\section*{Undercut profile of a depth-doped polysilicon gate}

\subsection*{Model and result}

A polysilicon film of thickness $h$ lies on a gate oxide and is partly covered by a mask with a long, straight edge. The depth $z$ is measured downward from the interface between mask and film, so the oxide is at $z=h$. The coordinate $x$ is measured horizontally from the plane of the mask edge and is positive under the mask. The undercut $u(z)$ is the value of $x$ at the sidewall when the etch stops. It refers to one wall: a gate with mask width $W$ has the width $W-2u(z)$, provided its two walls have not met. We write $s$ for the running time, $t$ for the duration of the overetch, and a prime for $d/dz$.

Both derivations start from four premises.
\begin{itemize}
\item[(P1)] Ions arrive vertically and strike the open region $x<0$. From $s=0$ they drive a flat floor downward at a constant rate $R$ that does not depend on the doping.
\item[(P2)] The mask and the oxide are not etched.
\item[(P3)] Under the mask, neutral chlorine removes silicon at a rate $q(z)>0$ set by the local donor concentration. This rate does not depend on time or on the distance from the mask edge.
\item[(P4)] The floor reaches the oxide at the end point $s=h/R$, and the etch continues for a further time $t\ge 0$.
\end{itemize}
The total time $T$, and the depth $D$ that the floor would reach in that time if no oxide stopped it, are
\begin{equation}
T=\frac{h}{R}+t,\qquad D=RT=h+Rt .
\end{equation}
We shall show that the undercut is
\begin{equation}
u(z)=q(z)\left[\frac{h-z}{R}+t\right]
\label{eq:profile}
\end{equation}
and that an extremum at an interior depth $0<z<h$ satisfies
\begin{equation}
\frac{d\ln q}{dz}=\frac{1}{h-z+Rt}.
\label{eq:extremum}
\end{equation}
Route 1 takes $q$ as the horizontal speed of the wall and obtains these equations directly. Route 2 takes $q$ as the speed along the wall normal and obtains them at leading order in $q/R$.

\subsection*{Route 1: exposure time of independent slices}

Divide the masked film into thin horizontal slices. We add the premise that each slice, once its edge is uncovered, recedes horizontally at its own rate $q(z)$, whatever its neighbours do.

By (P1) the floor passes the depth $z$ at $s=z/R$. Before that time the slice is sealed by the silicon of the open region. The position $w(z,s)$ of its edge therefore obeys
\begin{equation}
\frac{\partial w}{\partial s}=
\begin{cases}
0, & s<z/R,\\
q(z), & s>z/R,
\end{cases}
\qquad w(z,0)=0 .
\end{equation}
By (P3) the rate is constant during the exposure, so
\begin{equation}
w(z,s)=q(z)\left(s-\frac{z}{R}\right),\qquad s\ge \frac{z}{R}.
\label{eq:slice}
\end{equation}
Setting $s=T$ gives
\begin{equation}
u(z)=w(z,T)=q(z)\left[\frac{h-z}{R}+t\right]=\frac{q(z)}{R}\,(D-z),
\end{equation}
which is Eq.~\eqref{eq:profile}. The bracket is the exposure time of the slice. Its first term is the time the floor needs to travel from the slice to the oxide, and its second term is the overetch, which is common to all slices.

Inside the film $D-z>0$, so $u$ is positive and has the same stationary points as $\ln u$. For differentiable $q$,
\begin{equation}
\frac{d\ln u}{dz}=\frac{d\ln q}{dz}-\frac{1}{D-z}.
\label{eq:logslope}
\end{equation}
The derivative vanishes at an interior extremum, which gives Eq.~\eqref{eq:extremum}. At that depth the fractional gain in lateral rate per unit depth cancels the fractional loss in exposure time. The right side of Eq.~\eqref{eq:extremum} is positive, so no stationary point lies where $q$ is constant or falls with depth.

If $q$ is twice differentiable, a second differentiation classifies the stationary point:
\begin{equation}
\frac{d^2\ln u}{dz^2}=\frac{d^2\ln q}{dz^2}-\frac{1}{(D-z)^2}.
\label{eq:curvature}
\end{equation}
A negative value marks a maximum of the undercut, which is a waist in the gate. A positive value marks a minimum, which is a bulge.

\subsection*{Route 2: rays of an isotropic etch front}

We now drop the slices and let the sidewall advance along its own normal at the speed $q(z)$, with $q<R$ throughout the film. Neighbouring depths are then coupled, because an inclined wall moves vertically as well as horizontally.

\paragraph{Arrival time.}
Let $\Theta(x,z)$ be the time at which the front passes a point with $x\ge0$. The wall at time $s$ is the level line $\Theta=s$. Two level lines that differ by $ds$ lie a distance $ds/|\nabla\Theta|$ apart, and this distance must equal $q\,ds$. With $p=\partial\Theta/\partial x$ and $k=\partial\Theta/\partial z$, the arrival time thus obeys the eikonal equation
\begin{equation}
p^2+k^2=\frac{1}{q(z)^2},\qquad \Theta(0,z)=\frac{z}{R}.
\label{eq:eikonal}
\end{equation}
The boundary condition states that the descending floor opens the plane of the mask edge. The final wall is the line $\Theta(u(z),z)=T$, and differentiation along it gives its slope,
\begin{equation}
u'=-\frac{k}{p}.
\label{eq:slope}
\end{equation}

\paragraph{Ray equations.}
A ray is the path of a point that moves with the front along the normal. Its velocity is $q\nabla\Theta/|\nabla\Theta|=q^2(p,k)$. Differentiate Eq.~\eqref{eq:eikonal} with respect to $x$ and to $z$, and use $\partial_z p=\partial_x k$:
\begin{equation}
p\,\partial_x p+k\,\partial_z p=0,\qquad
p\,\partial_x k+k\,\partial_z k=-\frac{q'}{q^3}.
\end{equation}
Multiplied by $q^2$, the left sides are the rates of change of $p$ and $k$ along a ray. Hence
\begin{equation}
\frac{dx}{ds}=q^2p,\qquad \frac{dz}{ds}=q^2k,\qquad
\frac{dp}{ds}=0,\qquad \frac{dk}{ds}=-\frac{d\ln q}{dz}.
\label{eq:rays}
\end{equation}
A ray leaves $x=0$ at the depth $z_0$ and the time $z_0/R$. With $q_0=q(z_0)$, the boundary condition and the eikonal equation fix its starting values,
\begin{equation}
k=\frac{1}{R},\qquad p=\sqrt{\frac{1}{q_0^2}-\frac{1}{R^2}},
\label{eq:start}
\end{equation}
where the positive root sends the ray under the mask.

\paragraph{Slow lateral etching.}
Write $q=\varepsilon R f(z)$, where $f$ is positive, twice continuously differentiable and has the maximum value 1. Thus $\varepsilon=q_{\max}/R$. We let $\varepsilon$ tend to zero with $f$, $h$ and $D$ fixed. Let $G$ be the largest value of $|d\ln q/dz|$ in the film. A ray travels for at most the time $T$, so the last of Eqs.~\eqref{eq:rays} gives $|k|\le(1+GD)/R$. The second then bounds the vertical drift:
\begin{equation}
|z-z_0|\le\varepsilon^2D\,(1+GD).
\label{eq:drift}
\end{equation}
For small enough $\varepsilon$, a ray that starts at a fixed interior depth therefore touches neither mask nor oxide. Because $f''$ is bounded, the derivative of the drift with respect to $z_0$ is also of order $\varepsilon^2$, so the rays keep their order and do not cross.

By Eq.~\eqref{eq:drift}, $q=q_0[1+O(\varepsilon^2)]$ along a ray, and the first ray equation becomes
\begin{equation}
\frac{dx}{ds}=\frac{q^2}{q_0}\sqrt{1-\frac{q_0^2}{R^2}}=q_0\left[1+O(\varepsilon^2)\right].
\end{equation}
Integrate from $z_0/R$ to $T$ and replace $z_0$ by the final depth $z$, which changes the result by a relative amount of order $\varepsilon^2$:
\begin{equation}
u(z)=q(z)\left[\frac{h-z}{R}+t\right]\left[1+O(\varepsilon^2)\right].
\end{equation}
The leading term is Eq.~\eqref{eq:profile}.

The extremum follows from the rays without differentiating this profile. Integration of the last ray equation from the starting value $1/R$ gives
\begin{equation}
R\,k(T)=1-(D-z)\frac{d\ln q}{dz}+O(\varepsilon^2).
\end{equation}
By Eq.~\eqref{eq:slope} the wall is vertical where $k(T)=0$, and at leading order this is Eq.~\eqref{eq:extremum}. Each ray starts out pointing below the horizontal, and a rate that rises with depth bends it upward. The extremum lies on a ray that has just become horizontal when the etch stops.

\subsection*{What each route assumes}

\paragraph{Both routes.}
Premise (P1) supplies the opening time $z/R$ and excludes ions deflected onto the wall by charging or scattering. Premise (P2) fixes the origin of $x$ and the lower boundary of the film. Premise (P3) excludes a growing passivation layer and any depletion of chlorine under the mask. Premise (P4) counts $t$ from the moment the floor clears beside this wall.

\paragraph{Route 1.}
The slices are independent and $q$ is a horizontal speed. Under that premise the profile needs neither a small $q/R$ nor a continuous $q$. A jump in $q$ produces a ledge in the wall, and an extremum can lie at the ledge without satisfying Eq.~\eqref{eq:extremum}, which requires a derivative.

\paragraph{Route 2.}
The etch under the mask is isotropic and $q$ is a normal speed. The starting values need $q<R$. The reduction to Eqs.~\eqref{eq:profile} and \eqref{eq:extremum} needs a smooth $q$, a small $\varepsilon$, and a depth farther from mask and oxide than the drift bound of Eq.~\eqref{eq:drift}.

\paragraph{The link between them.}
A wall $x=w(z,s)$ with normal speed $q$ has the horizontal speed
\begin{equation}
\frac{\partial w}{\partial s}=q\sqrt{1+\left(\frac{\partial w}{\partial z}\right)^2}.
\end{equation}
Route 1 amounts to replacing the square root by 1. On the wall of Eq.~\eqref{eq:slice} the slope is $q'(s-z/R)-q/R$, whose magnitude is at most $\varepsilon(1+GD)$. On that wall the square root therefore exceeds 1 by at most $\varepsilon^2(1+GD)^2/2$. 

\subsection*{Uniform n$^+$ film in a chlorine-rich overetch}

We model a chlorine-rich overetch by relaxing (P3): after the end point, $q$ is multiplied by a depth-independent factor $\kappa$. In Route 1 the overetch then contributes $\kappa qt$. In Route 2 all rays have started by the end point, and a common factor in the speed carries the front through the same shapes at a different pace. In both routes $t$ is replaced by $\kappa t$, so that $D=h+\kappa Rt$.

Uniform doping makes $q$ constant, and Eq.~\eqref{eq:profile} becomes
\begin{equation}
u(z)=\frac{q}{R}(h-z)+\kappa qt .
\label{eq:uniform}
\end{equation}
The wall is straight and has no interior extremum. The gate is narrowest at the top, and the wall is inclined to the vertical by $\arctan(q/R)$. The overetch shifts the wall without tilting it, since $u(0)-u(h)=qh/R$ contains neither $t$ nor $\kappa$.

Take $h=$ 100~nm and $t=$ 12~s, with the assumed model parameters $R=$ 2.5~nm/s, $q=$ 0.2~nm/s and $\kappa=$ 2. The model wall is inclined by 4.57$^\circ$. Its undercut is 12.8~nm at the top and 4.80~nm at the foot, against 10.4~nm and 2.40~nm for $\kappa=1$.

For constant $q$ the rays are straight, and Eq.~\eqref{eq:eikonal} is solved without expansion by $\Theta=z/R+x\sqrt{q^{-2}-R^{-2}}$. The final wall is
\begin{equation}
u_{\mathrm{ray}}(z)=\frac{\varepsilon\,(D-z)}{\sqrt{1-\varepsilon^2}},\qquad z\ge\varepsilon^2D,
\end{equation}
where $\varepsilon^2D$ is the depth reached by the ray from $z_0=0$. In the chlorine-rich example this depth is 1.02~nm, and below it the ray result exceeds Eq.~\eqref{eq:uniform} by 0.32\,\%.

\subsection*{A film whose doping rises with depth}

Assume the model law $q\propto N^\gamma$ with $\gamma>0$, and a donor concentration $N\propto e^{z/\lambda}$ with $\lambda>0$. Then $q=q(h)\,e^{(z-h)/L}$ with $L=\lambda/\gamma$. Equation~\eqref{eq:extremum} reduces to $D-z=L$, so the stationary depth and its undercut are
\begin{equation}
z_*=h+\kappa Rt-L,\qquad u_*=\frac{q_*L}{R},\qquad q_*=q(z_*).
\label{eq:waist}
\end{equation}
Equation~\eqref{eq:curvature} has the value $-1/L^2$ there, so this point is a waist. It lies inside the film when $\kappa Rt<L<h+\kappa Rt$. During the overetch it moves downward at the speed $\kappa R$ and reaches the oxide when $\kappa t=L/R$.

Keep $h$, $t$ and $R$, and assume $q(h)=$ 0.2~nm/s, $\gamma=$ 0.5 and $\lambda=$ 35~nm, so that $L=$ 70~nm. The model gives the following lengths, in nm.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\kappa$ & $u(0)$ & $z_*$ & $u_*$ & $u(h)$\\
\hline
1 & 2.49 & 60 & 3.16 & 2.40\\
2 & 3.07 & 90 & 4.85 & 4.80\\
\hline
\end{tabular}
\end{center}

The rays of this profile can also be integrated in closed form. For $\kappa=1$, Eqs.~\eqref{eq:rays} and \eqref{eq:start} with $q^2=1/(p^2+k^2)$ give
\begin{equation}
k=\frac1R-\frac{s-z_0/R}{L},\qquad
x=L\left[\arctan\frac{1}{Rp}-\arctan\frac{k}{p}\right],
\end{equation}
and the depth follows from $q(z)=(p^2+k^2)^{-1/2}$. At fixed time $\partial z/\partial z_0=q^2(q_0^{-2}-k/R)$, which is positive because $k\le1/R$ and $q_0<R$, so the rays do not cross. The condition $k(T)=0$ selects the ray that started at $z_0=D-L=z_*$. Provided it stays in the film, it ends at
\begin{equation}
u_{\mathrm{ray}}=L\arcsin\frac{q_*}{R},\qquad
z_{\mathrm{ray}}=z_*-\frac{L}{2}\ln\left(1-\frac{q_*^2}{R^2}\right).
\end{equation}
Both expressions reduce to Eq.~\eqref{eq:waist} at leading order in $q_*/R$. For the first row of the table, Route 2 places the waist 0.072~nm deeper than Route 1 and makes its undercut 0.034\,\% larger.

Compared with $\kappa=1$, the chlorine-rich overetch with $\kappa=$ 2 increases the undercut at every depth and moves the waist from $z_*=$ 60 nm down to 90 nm. The figure shows both Route 1 profiles of the exponentially doped film for $h=$ 100 nm, $t=$ 12 s, $R=$ 2.5 nm/s, $q(h)=$ 0.2 nm/s and $L=$ 70 nm. Each profile has its maximum where it crosses the curve $q(z)L/R$, along which the waist travels during the overetch according to Eq.~\eqref{eq:waist}.

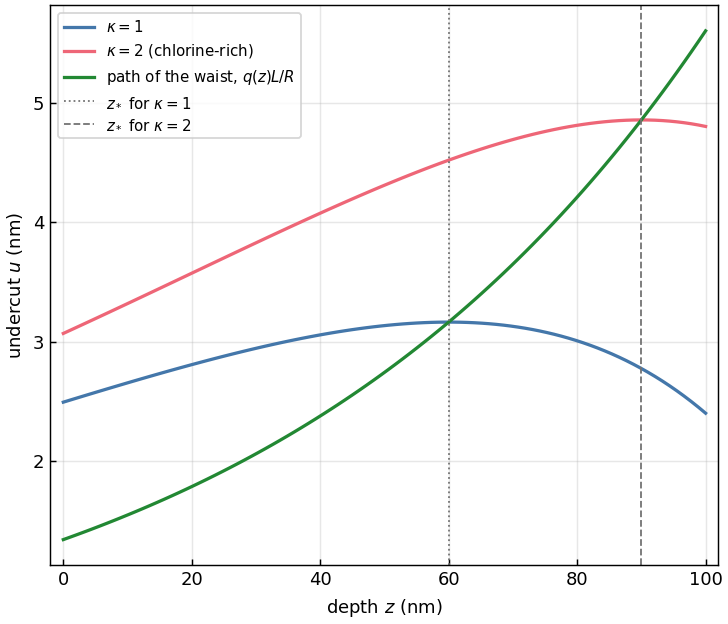

